\section*{Question: Why does my crack speed up in a strip, and what can its speed tell me?}

A long silicon strip fills $-h<y<h$, with $y$ along $[111]$. A slit on the (111) midplane ends at $x=0$, its front lies along $z=[1\bar10]$, and it can run along $x=[11\bar2]$. The edges $y=\pm h$ are displaced by $\pm w$ along $z$ and then clamped. The slit end is slightly rounded, so it holds for a while and then releases a sharp crack on (111).

The readings are made for this exercise and rounded as data are: $h=10$ mm, $w=(1100\pm20)$ nm, and

\begin{center}
\begin{tabular}{cc}
advance $l$ (mm) & speed $v$ (m/s)\\ \hline
0.5 & 2030\\
2 & 2450\\
4 & 3060\\
6 & 3500\\
8 & 3800
\end{tabular}
\end{center}

Each speed has an independent standard error $\sigma=40$ m/s. The last reading was taken $(2800\pm100)$ ns after release. Take $h$ and $l$ as free of error.

The elastic energy stored ahead of the crack, per unit area of the crack plane, is the same everywhere far from the tip. So why does the speed climb? And can I get the limiting speed and the fracture energy $\Gamma$ from these data, with errors?

\section*{Answer}

The speed climbs because the stress released along the growing crack drives it harder as it advances. Until a signal reflected from the clamped edges reaches it, the crack moves as a semi-infinite crack in an unbounded body, loaded by the stress it releases. That gives an equation of motion with two unknowns, which your readings determine.

The premises are linear elasticity, displacement $u$ along $z$ that does not vary with $z$, a straight crack staying on (111), a constant $\Gamma$, strip ends too distant to matter, and a rounding too small to alter the initial field.

\subsection*{1. Silicon as an antiplane medium}

Write $g_x=\partial u/\partial x$ and $g_y=\partial u/\partial y$. Inserting the strain into the cubic elastic energy gives the density $\frac12(M_{xx}g_x^2+2M_{xy}g_xg_y+M_{yy}g_y^2)$, with
\begin{equation}
M_{xx}=\frac{C_{11}-C_{12}+4C_{44}}{6},\quad
M_{yy}=\frac{C_{11}-C_{12}+C_{44}}{3},\quad
M_{xy}=\frac{C_{11}-C_{12}-2C_{44}}{3\sqrt2}.
\end{equation}
Define
\begin{equation}
\mu=\sqrt{M_{xx}M_{yy}-M_{xy}^2}=\sqrt{\tfrac12C_{44}(C_{11}-C_{12})}
\end{equation}
and use the coordinates $x'=x-(M_{xy}/M_{yy})y$ and $y'=(\mu/M_{yy})y$. With density $\rho$, the equation of motion becomes the isotropic wave equation with speed
\begin{equation}
c=\frac{\mu}{\sqrt{\rho M_{yy}}}.
\end{equation}
On the crack plane $x'=x$, and the shear stress there is $\sigma_{yz}=\mu\,\partial u/\partial y'$. The strip is therefore equivalent to an isotropic one of modulus $\mu$ and half-height $h'=h\mu/M_{yy}$.

The elastic constants compiled by Oses (2018), $C_{11}=165.64$, $C_{12}=63.94$ and $C_{44}=79.51$ GPa, give $M_{yy}=60.4$ GPa, $\mu=63.6$ GPa and $h'=10.5$ mm. I treat these constants as free of error. The density is not needed, because $c$ will come from the fit.

\subsection*{2. The stress waiting ahead of the slit}

Far ahead, the stress is $\tau=M_{yy}w/h$. On the whole crack plane ahead of the slit it is
\begin{equation}
\sigma_0(x)=\frac{\tau}{\sqrt{1-e^{-\pi x/h'}}},\qquad x>0.
\end{equation}
To check this, put $\zeta=x'+iy'$ and let $u$ in the upper half be the imaginary part of a function with derivative $(w/h')(1-e^{-\pi\zeta/h'})^{-1/2}$. This derivative is real on $y'=0$ ahead of the slit and on the clamped edge, so $u$ is constant on each. It is imaginary on the slit, so the slit carries no traction. Far ahead it tends to $w/h'$, which makes the two constants 0 and $w$.

Near $x=0$ the stress intensity factor is $\tau\sqrt{2h'}$. The energy release rate at the slit, before any motion, is therefore
\begin{equation}
G_0=\frac{\tau^2h'}{\mu}=\frac{M_{yy}w^2}{h}=7.31\ \mathrm{J/m^2}.
\end{equation}

\subsection*{3. The equation of motion}

Advancing the crack removes the traction $\sigma_0$ from the new faces. For antiplane shear, Kostrov's solution gives the resulting extra stress ahead of the tip:
\begin{equation}
\Delta\sigma(x,t)=\frac{1}{\pi\sqrt{x-X}}\int_0^X\sigma_0(s)\,\frac{\sqrt{X-s}}{x-s}\,ds .
\end{equation}
Here $X$ is the tip position from which a signal of speed $c$ reaches $x$ at time $t$. Put $x=l+\varepsilon$ with $\varepsilon\to0$. While the signal covers $x-X$, the tip covers the fraction $v/c$ of that distance, so $x-X=\varepsilon/(1-v/c)$. Hence
\begin{equation}
K=\sqrt{1-\frac vc}\;K_s(l),\qquad
K_s(l)=\sqrt{\frac2\pi}\int_0^l\frac{\sigma_0(s)\,ds}{\sqrt{l-s}} .
\end{equation}
A moving antiplane crack has $G=K^2/(2\mu\sqrt{1-v^2/c^2})$. With $G_s=K_s^2/(2\mu)$, the condition $G=\Gamma$ becomes
\begin{equation}
\Gamma=G_s(l)\,\sqrt{\frac{1-v/c}{1+v/c}} .
\end{equation}
No acceleration appears: the current $l$ fixes the current $v$. In this sense the crack has no inertia.

$G_s$ belongs to a resting semi-infinite crack in an unbounded body with the released traction $\sigma_0$ on $0<x<l$. It is not the equilibrium release rate of the clamped strip, which stays at $G_0$.

Substituting $s=l\cos^2\theta$ in $K_s$ gives $G_s=G_0f$, where
\begin{equation}
f=\left[\frac2\pi\int_0^{\pi/2}\sqrt{\frac{q\,e^{q}}{\sinh q}}\;d\theta\right]^2,\qquad
q=\frac{\pi l}{2h'}\cos^2\theta .
\end{equation}
The integrand increases with $q$, so $G_s$ rises as the crack advances, and at constant $\Gamma$ the speed must rise with it. This is the answer to your first question.

For small $l$, $f=1+\pi l/(4h')+\dots$, so the effective length $a=(4h'/\pi)f$ initially grows one for one with $l$. Let $r=\Gamma/G_0$ and $a_0=(4h'/\pi)r$. Then $\Gamma/G_s=a_0/a=r/f$, and solving for the speed gives
\begin{equation}
v=c\,\varphi,\qquad \varphi=\frac{f^2-r^2}{f^2+r^2}=\frac{a^2-a_0^2}{a^2+a_0^2}.
\end{equation}

The tensile counterpart follows from Freund's equation of motion for an isotropic body. If its speed factor is approximated by $1-v/c_R$, with $c_R$ the Rayleigh speed, and $G_s$ is proportional to $a$, then $v\approx c_R(1-a_0/a)$. Your crack is sheared, so I fit the antiplane law.

\subsection*{4. Fitting the two unknowns}

Minimise
\begin{equation}
\chi^2=\sum_i\frac{(v_i-c\,\varphi_i)^2}{\sigma^2}.
\end{equation}
For a trial $r$, the best speed is $c=\sum v_i\varphi_i/\sum\varphi_i^2$. This leaves a minimisation over $r$ alone, with the result
\begin{equation}
r=0.698,\qquad c=5340\ \mathrm{m/s}.
\end{equation}

\begin{center}
\begin{tabular}{cccc}
$l$ (mm) & $f$ & measured $v$ (m/s) & fitted $v$ (m/s)\\ \hline
0.5 & 1.038 & 2030 & 2015\\
2 & 1.157 & 2450 & 2493\\
4 & 1.330 & 3060 & 3035\\
6 & 1.517 & 3500 & 3474\\
8 & 1.715 & 3800 & 3823
\end{tabular}
\end{center}

The minimum is $\chi^2=2.4$, below the 3 degrees of freedom left by five readings and two parameters.

The plot below shows your readings and the fitted law $v=c\,\varphi$ against the advance $l$, for $h=10$ mm, $r=0.698$ and $c=5340$ m/s. The curve starts at a finite speed and climbs ever less steeply. All five readings lie well below the limiting speed, so $c$ is an extrapolation that rests on the form of the law.

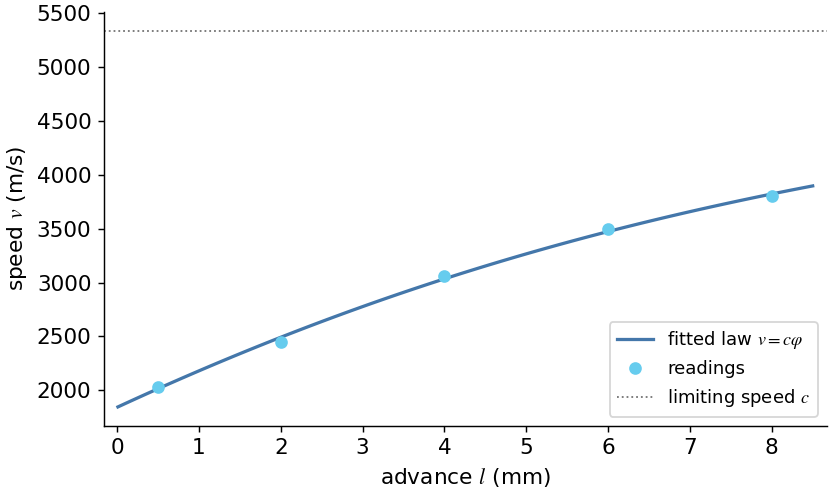

\subsection*{5. How the errors carry through}

Let $\varphi_i'=\partial\varphi_i/\partial r=-4rf_i^2/(f_i^2+r^2)^2$, and define
\begin{equation}
A=\sum\varphi_i^2,\qquad B=\sum\varphi_i\varphi_i',\qquad D=\sum\varphi_i'^2,\qquad \Delta=AD-B^2 .
\end{equation}
Linearise the model about the fit. Small reading errors $\delta v_i$ then shift the least-squares solution according to
\begin{equation}
A\,\delta c+cB\,\delta r=\sum\varphi_i\,\delta v_i,\qquad
B\,\delta c+cD\,\delta r=\sum\varphi_i'\,\delta v_i ,
\end{equation}
so that
\begin{equation}
\delta c=\sum_i\frac{D\varphi_i-B\varphi_i'}{\Delta}\,\delta v_i,\qquad
\delta r=\sum_i\frac{A\varphi_i'-B\varphi_i}{c\,\Delta}\,\delta v_i .
\end{equation}
The errors are independent, so the squares add. The sums of squared numerators are $D\Delta$ and $A\Delta$, which gives
\begin{equation}
\sigma_c=\sigma\sqrt{\frac D\Delta}=79\ \mathrm{m/s},\qquad
\sigma_r=\frac{\sigma}{c}\sqrt{\frac A\Delta}=0.008.
\end{equation}
The correlation coefficient of $c$ and $r$ is $-B/\sqrt{AD}=0.92$. It is positive: a fit that overestimates the limiting speed tends to overestimate the fracture energy too.

The fracture energy is $\Gamma=rM_{yy}w^2/h$. The displacement $w$ enters squared and does not affect $f$, so
\begin{equation}
\left(\frac{\sigma_\Gamma}{\Gamma}\right)^2=\left(\frac{\sigma_r}{r}\right)^2+\left(\frac{2\sigma_w}{w}\right)^2 .
\end{equation}
The terms on the right are the squares of 1.2\% and 3.6\%. The displacement reading limits $\Gamma$ more than the speeds do.

\subsection*{6. Was the crack still unaware of the edges?}

In the primed coordinates, the first signal must travel at least $2h'$ to return to the crack plane. It cannot arrive before $2h'/c=3940$ ns, which is later than your last reading.

The clock gives a second check, since the fit used no times. Integrating $dl/v$ from release to the last reading predicts 2810 ns, within the error of the measured time.

\subsection*{Result}

\begin{equation}
c=(5340\pm79)\ \mathrm{m/s},\qquad
\Gamma=(5.10\pm0.20)\ \mathrm{J/m^2}.
\end{equation}
The corresponding length is $a_0=9.35$ mm, while the effective length at release is $4h'/\pi=13.4$ mm. Because $a$ already exceeds $a_0$ at release, the law gives the crack a starting speed of 1840 m/s at once, with no gradual run-up from rest.